Where p = C enters a manufactured source for boron diffusion in polysilicon

I treat the film as one medium with an effective grain diffusivity: grain interiors and boundaries share a single boron concentration C(x,t) and a single coefficient D. The model equation, with the added source on the right, is

∂C/∂t = ∂/∂x (D ∂C/∂x) + S.

The flux is −D ∂C/∂x, with no separate drift term. Temperature is uniform and constant, so D0, D1 and the intrinsic carrier concentration ni are constants. The chosen solution is

C = A + B E cos(kx), E = exp(−t/τ), A > B > 0, t ≥ 0.

For D = D0 + D1 C/ni, I need ∂C/∂x = −k B E sin(kx) and ∂²C/∂x² = −k² B E cos(kx). The product rule gives

∂/∂x (D ∂C/∂x) = D ∂²C/∂x² + (D1/ni)(∂C/∂x)²,

and subtracting this from ∂C/∂t leaves

S = −(B E/τ) cos(kx) + k² B E cos(kx) (D0 + D1 C/ni) − (D1/ni) k² B² E² sin²(kx).

With this S, the chosen C satisfies the equation identically.

The assumption

The assumption I want to look at is p = C, where p is the hole concentration. Let the diffusivity be D0 + D1 p/ni, the form for boron moving with neutral and singly positive point defects. Replacing p by C turns it into D0 + D1 C/ni. The replacement therefore enters before any differentiation, and it affects both terms of the product rule.

To drop it, I take every boron atom as a singly ionised acceptor, no other fixed charge, local neutrality, and np = ni² for the electron concentration n. Then p = C + n = C + ni²/p. With c = C/ni and q = p/ni,

q − 1/q = c, so q = c/2 + √(1 + c²/4).

What p = C leaves out is the electron term r = q − c = 1/q. Since q > c, r < 1/c. Since also q = c + r < c + 1/c, r > c/(c² + 1). These two bounds enclose r, and for large c they give r = 1/c to leading order. The first correction to the diffusivity is therefore

ΔD = D1 ni/C.

It is positive: the electrons left out of p = C would have made the boron diffuse faster.

The first correction to the source

The flux gains −ΔD ∂C/∂x, so the source needed to keep the same chosen C gains

ΔS₁ = −∂/∂x [D1 (ni/C) ∂C/∂x] = −D1 ni ∂²(ln C)/∂x².

Inserting the cosine profile gives

ΔS₁ = D1 ni k² B E [cos(kx)/C + B E sin²(kx)/C²].

Over the common denominator C², the numerator is cos(kx) [A + B E cos(kx)] + B E sin²(kx) = A cos(kx) + B E. Hence

ΔS₁ = D1 ni k² B E [A cos(kx) + B E]/C².

I can also keep the whole of r. From r = [√(4 + c²) − c]/2 I get dr/dc = −r/√(4 + c²), and the full correction is

ΔS = D1 r k² B E [cos(kx) + B E sin²(kx)/√(C² + 4ni²)].

For ni much smaller than C, r becomes ni/C and the root becomes C, which returns ΔS₁. For a code that uses the neutrality law for p, the source to program is S + ΔS.

Where it is largest

Write b = B E/A and u = cos(kx). Then

ΔS₁ = D1 ni k² b (u + b)/(1 + b u)²,

and its derivative with respect to u has the sign of 1 − 2b² − b u. For b ≤ 1/2 this is not negative anywhere on −1 ≤ u ≤ 1, so the extremes of ΔS₁ sit at the crest, u = 1, and the trough, u = −1:

crest: ΔS₁ = D1 ni k² b/(1 + b)
trough: ΔS₁ = −D1 ni k² b/(1 − b).

The trough value has the larger magnitude, and it shrinks as b decays. The largest first correction over all x and t is therefore at the trough at t = 0.

Size in the polysilicon model

All inputs here are assumed parameters of a model film, so the results belong to that model. The film is 200 nm thick and holds half a cosine period, k = π/L, so the flux vanishes at both faces. I assume A = 6 × 10¹⁹ cm⁻³, B = 3 × 10¹⁹ cm⁻³, ni = 10¹⁹ cm⁻³, D0 = 10⁻¹⁴ cm²/s, D1 = 10⁻¹⁴ cm²/s and τ = 1800 s. At t = 0 this puts b at 1/2, and c runs from 3.0 at the trough to 9.0 at the crest.

Trough, t = 0:
S = −1.29 × 10¹⁶ cm⁻³ s⁻¹
ΔS₁ = −2.47 × 10¹⁵ cm⁻³ s⁻¹
ΔS = −2.24 × 10¹⁵ cm⁻³ s⁻¹

Crest, t = 0:
S = 5.74 × 10¹⁶ cm⁻³ s⁻¹
ΔS₁ = 8.22 × 10¹⁴ cm⁻³ s⁻¹
ΔS = 8.13 × 10¹⁴ cm⁻³ s⁻¹

The first correction is 19.1 % of S at the trough and 1.43 % at the crest. It overstates the full correction by 10.1 % at the trough and 1.22 % at the crest. The excess follows from the bounds: at both places sin(kx) = 0, so ΔS₁/ΔS = 1/(c r) = q/c = 1 + r/c, which is below 1 + 1/c².

The plot below shows ΔS₁ and ΔS across the film at t = 0, with the assumed parameters above. The two curves nearly coincide at the crest, x = 0, and lie furthest apart at the trough, x = L, where both also have their largest magnitude.

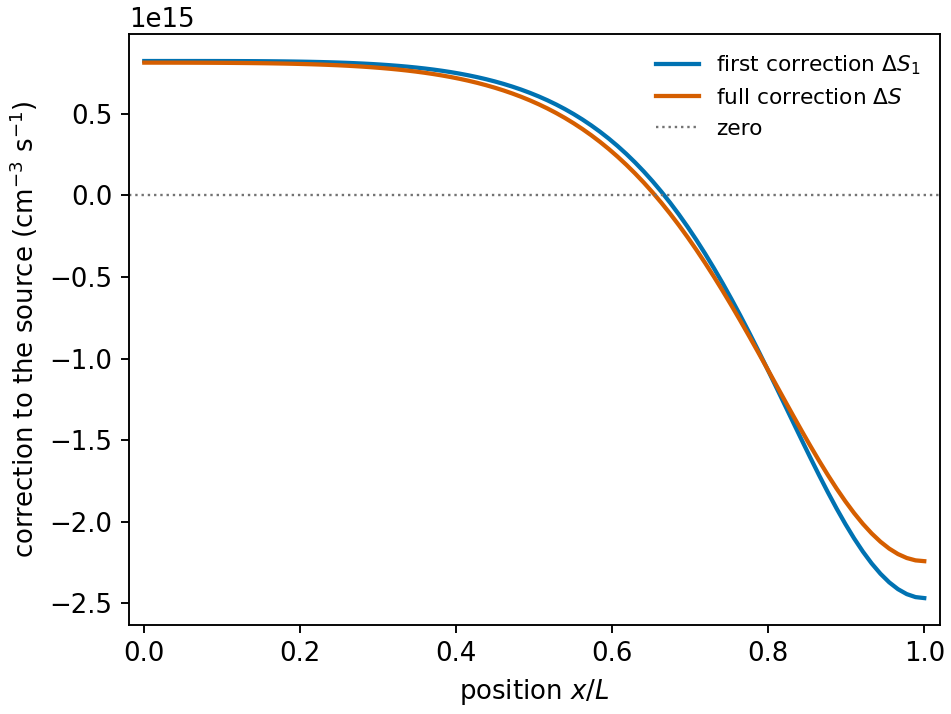

The percentage of S needs care, because S at these two points is a difference, B E cos(kx) (k²D − 1/τ) with D = D0 + D1 C/ni. If I set τ to 1010 s, S vanishes at the trough at t = 0 while ΔS stays as it was. A steadier measure is the ratio to the diffusion part of S alone, which does not contain τ. For ΔS₁ that ratio is 8.33 % at the trough.

What the mismatch does to a verification run

Suppose the code uses the neutrality law for p but I feed it S without ΔS, starting from the chosen profile. Its solution C̃ then obeys, at t = 0,

∂C̃/∂t − ∂C/∂t = −ΔS.

At the trough ΔS is negative, so the computed concentration rises above the chosen one, initially by 7.47 × 10⁻⁵ of its local value per second. This is the expected direction: a larger diffusivity fills the trough faster.

Refining the grid does not remove the difference. A scheme that converges to the solution of its own equation converges to C̃, and C̃ cannot equal C, because C leaves the nonzero residual ΔS. The error against C therefore levels off at the distance between C̃ and C.

A dose check does not reveal the mismatch either. ΔS is the x-derivative of the flux −D1 r ∂C/∂x, and ∂C/∂x is zero at both faces, so ΔS integrates to zero over the film. The first correction shows the balance directly: it changes sign where cos(kx) = −B E/A, and its positive and negative parts have equal area. With zero-flux boundaries, C̃ and C carry the same dose at every time, while their profiles differ. I therefore have to compare the profiles point by point, with the trough as the first place to look.